Dear Katrin,

The defect we discussed, a single d electron on a cubic cation site of a gate oxide, has an orbitally degenerate lowest level, yet its orbital angular momentum vanishes in first order. I first give an argument that reaches the opposite result and is wrong, then the place where it breaks, and then the derivation that replaces it.

## The model

The electron moves in a real, spin-free potential of full cubic symmetry. Its five d functions share one radial function. Up to a common function of the distance $r$, which angular momentum leaves alone, they are

$$\theta=\frac{2z^2-x^2-y^2}{2\sqrt3},\qquad \varepsilon=\frac{x^2-y^2}{2},\qquad yz,\quad xz,\quad xy .$$

The pair $(\theta,\varepsilon)$ forms the level $e$, taken as the lowest. The other three form $t_2$, at an energy $\Delta$ above it. I measure $\mathbf l$ and $\mathbf s$ in units of $\hbar$ and write

$$H_{\rm so}=\zeta\,\mathbf l\cdot\mathbf s,\qquad H_Z=\mu_B B\,(l_z+2s_z),$$

with $\zeta>0$, the field along the cubic axis $z$, and the Dirac value 2 for the spin factor. The assumed parameters are $\zeta=$ 20 meV and $\Delta=$ 2 eV. All numbers below belong to this model.

## The wrong attempt

**The following argument is wrong, and so is its answer.**

1. The functions $\theta$ and $\varepsilon$ are degenerate, so $|\pm\rangle=(\theta\pm i\varepsilon)/\sqrt2$ are eigenfunctions of the spin-free Hamiltonian too.
2. The operators $l_x$ and $l_y$ link only functions whose $m$ differs by one. Since $\theta$ has $m=0$ and $\varepsilon$ is built from $m=\pm2$, both operators vanish within the doublet.
3. An orbitally degenerate level is unquenched. As with $p_x\pm ip_y$, the complex functions therefore have $l_z|\pm\rangle=\pm|\pm\rangle$.
4. Within the four states of the doublet with spin, $H_{\rm so}$ then reduces to $\zeta l_zs_z$. Its energies are $-\zeta/2$ and $+\zeta/2$, each twice.
5. The lower pair is $|+,\downarrow\rangle$ and $|-,\uparrow\rangle$. In both states $l_z+2s_z=0$, so the field does not split this pair in first order.

The wrong answer is a spin–orbit splitting of 20 meV, with a lower pair that has $g_z=0$.

## The symptom

Lines 2 and 3 contradict each other. A quarter turn about $y$ carries the $z$ axis into the $x$ axis, up to sign. It also maps the cubic site onto itself, and hence the doublet onto itself. Within the doublet, $l_x$ and $l_z$ must therefore have the same eigenvalues, up to a common sign. The attempt gives $0,0$ for $l_x$ and $+1,-1$ for $l_z$.

## The faulty line

Line 3 is at fault. Line 1 is correct: degeneracy does permit complex eigenfunctions. Their angular momentum, however, is

$$\langle\pm|l_z|\pm\rangle=\pm\frac{i}{2}\Big(\langle\theta|l_z|\varepsilon\rangle-\langle\varepsilon|l_z|\theta\rangle\Big)=\pm i\,\langle\theta|l_z|\varepsilon\rangle ,$$

where the diagonal elements vanish and the off-diagonal ones are antisymmetric, as shown next. Line 3 gave this matrix element the value $-i$ by analogy with a p pair, without calculating it.

## The mended derivation

**What reality gives.** Let $a$ and $b$ be real, square-integrable spatial functions. Since $\mathbf l=-i\,\mathbf r\times\nabla$,

$$\langle a|\mathbf l|b\rangle=-i\int a\,(\mathbf r\times\nabla)\,b\;d^3r$$

is imaginary. Because $\mathbf l$ is Hermitian, $\langle b|\mathbf l|a\rangle=\langle a|\mathbf l|b\rangle^*=-\langle a|\mathbf l|b\rangle$. The integrals are thus imaginary and antisymmetric, and the diagonal ones are zero. The same holds for $\xi(r)\,\mathbf l$ with a real function $\xi(r)$, because $\xi(r)$ commutes with $\mathbf l$.

Now let $\varphi$ be a spatially nondegenerate eigenfunction of a real spin-free Hamiltonian. Its complex conjugate has the same energy, so $\varphi^*=e^{i\alpha}\varphi$. The function $e^{i\alpha/2}\varphi$ is then real, and a constant phase does not change an expectation value. Hence

$$\langle\varphi|\mathbf l|\varphi\rangle=0 .$$

The first-order spin–orbit matrix in the two spin states of $\varphi$ is $\langle\varphi|\xi\,\mathbf l|\varphi\rangle\cdot\langle\sigma|\mathbf s|\sigma'\rangle$, and it vanishes as well.

**What reality leaves open.** In a degenerate pair, one off-diagonal number per component of $\mathbf l$ remains to be found. Differentiating the functions above gives

| | $\theta$ | $\varepsilon$ |
|---|---|---|
| $l_x$ | $-i\sqrt3\,yz$ | $-i\,yz$ |
| $l_y$ | $i\sqrt3\,xz$ | $-i\,xz$ |
| $l_z$ | $0$ | $2i\,xy$ |

Every entry is zero or lies in $t_2$, which is orthogonal to $e$. With $P$ the projector on $e$,

$$P\,\mathbf l\,P=0,\qquad P\,H_{\rm so}\,P=0 .$$

The cubic doublet is degenerate and quenched, and its complex combinations $|\pm\rangle$ have $\langle\mathbf l\rangle=0$ too. The level $t_2$ behaves differently: $l_z\,yz=-i\,xz$ and $l_z\,xz=i\,yz$, so $(xz\pm i\,yz)/\sqrt2$ has $l_z=\pm1$. Degeneracy alone therefore does not decide the matter; the matrix elements within the level do.

**Second-order energy.** Since $\mathbf l$ carries $e$ entirely into $t_2$, each intermediate state lies at $\Delta$, and the effective operator in the four lowest states is

$$H^{(2)}=-\frac{\zeta^2}{\Delta}\,P(\mathbf l\cdot\mathbf s)^2P .$$

For spin one-half, $(\mathbf l\cdot\mathbf s)^2=\tfrac14\mathbf l^2-\tfrac12\,\mathbf l\cdot\mathbf s$. Here $\mathbf l^2=6$, and the last term vanishes between the projectors. Thus

$$H^{(2)}=-\frac{3\zeta^2}{2\Delta}\,P .$$

All four states move down together, by 0.30 meV, and remain degenerate in this order.

**The restored moment.** To first order in $\zeta/\Delta$, a state $|a\rangle$ of the quartet becomes

$$|a'\rangle=|a\rangle-\frac{\zeta}{\Delta}\,(\mathbf l\cdot\mathbf s)\,|a\rangle .$$

The matrix of $l_z$ between such states is

$$\langle a'|l_z|b'\rangle=-\frac{\zeta}{\Delta}\,\langle a|\,l_z(\mathbf l\cdot\mathbf s)+(\mathbf l\cdot\mathbf s)\,l_z\,|b\rangle .$$

The terms with $s_x$ and $s_y$ contain one factor $l_x$ or $l_y$. They change $m$ by one and vanish within $e$. What remains is

$$\langle a'|l_z|b'\rangle=-\frac{2\zeta}{\Delta}\,\langle a|\,l_z^2s_z\,|b\rangle .$$

From the table, $l_z^2\theta=0$. Also $l_z\,xy=-2i\,\varepsilon$, so $l_z^2\varepsilon=4\varepsilon$. Therefore

$$\langle l_z\rangle_{\theta}=0,\qquad \langle l_z\rangle_{\varepsilon\uparrow}=-\frac{4\zeta}{\Delta},\qquad \langle l_z\rangle_{\varepsilon\downarrow}=+\frac{4\zeta}{\Delta}.$$

The matrix of $s_z$ is unchanged in this order, because the admixed orbitals are orthogonal to $e$. To first order in the field the two spin pairs have

$$g_z(\theta)=2,\qquad g_z(\varepsilon)=2-\frac{8\zeta}{\Delta}.$$

**The nondegenerate case.** Let a tetragonal strain raise $\theta$ by an assumed 50 meV and leave the other levels in place. Then $\varepsilon$ is a nondegenerate ground function, and the theorem above gives it no first-order moment. For a real ground function $0$ with real excited functions $n$, first-order mixing gives

$$\langle l_k\rangle=-2\zeta\sum_{n}\sum_{j}\frac{\langle0|l_k|n\rangle\langle n|l_j|0\rangle}{E_n-E_0}\,\langle s_j\rangle .$$

Each product of two imaginary integrals is real, so a moment of order $\zeta/\Delta E$ can return. For $\varepsilon$ and $k=z$, the single contributing function is $xy$. With $(-2i)(2i)=4$ and $\langle s_z\rangle=\tfrac12$, the sum gives $-4\zeta/\Delta$ again. The strain splitting does not enter, because $\mathbf l$ has no element between $\theta$ and $\varepsilon$.

## The size of the error

For the unstrained cubic site the two answers compare as follows. The mended moments and $g_z$ values are of first order in $\zeta/\Delta$, and the mended splitting is of second order in $\zeta$.

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Spin–orbit splitting of the four states | 20 meV | 0 |
| Largest $\lvert\langle l_z\rangle\rvert$ among the spin-up and spin-down states $\varepsilon$, against the value claimed for $\lvert\pm\rangle$ | 1 | 0.040 |
| $g_z$ of the two pairs | 0 and 4 | 2 and 1.92 |

The attempt thus overstates the orbital moment by a factor of 25, and its splitting of 20 meV is wholly spurious.

The wrong attempt splits the four lowest states into two pairs that move apart in proportion to $\zeta$, whereas the mended derivation keeps all four together and lowers them only quadratically. The figure shows both sets of energies against $\zeta$, the mended one to second order, for the unstrained site at zero field with $\Delta=$ 2 eV held fixed.

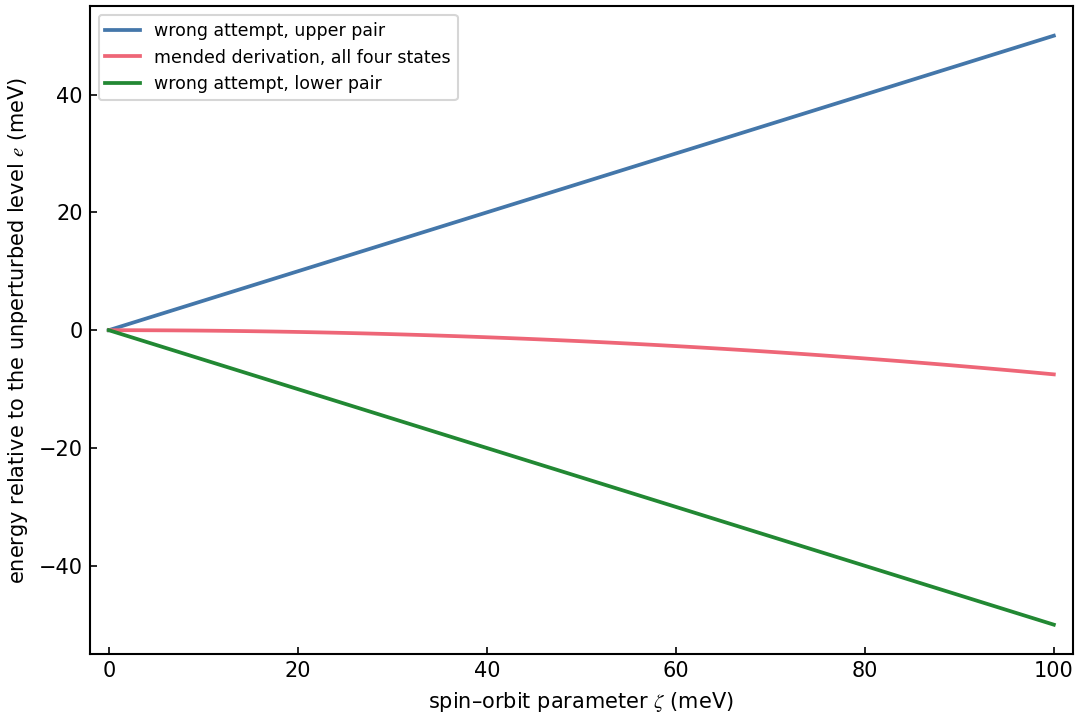

The error also reaches the populations. At 77 K and zero field, the wrong level scheme gives a population ratio of upper to lower pair of

$$e^{-\zeta/k_BT}=\;$$ 0.049.

With the four states degenerate, the ratio of any two pairs is 1.

With best wishes,

Henrik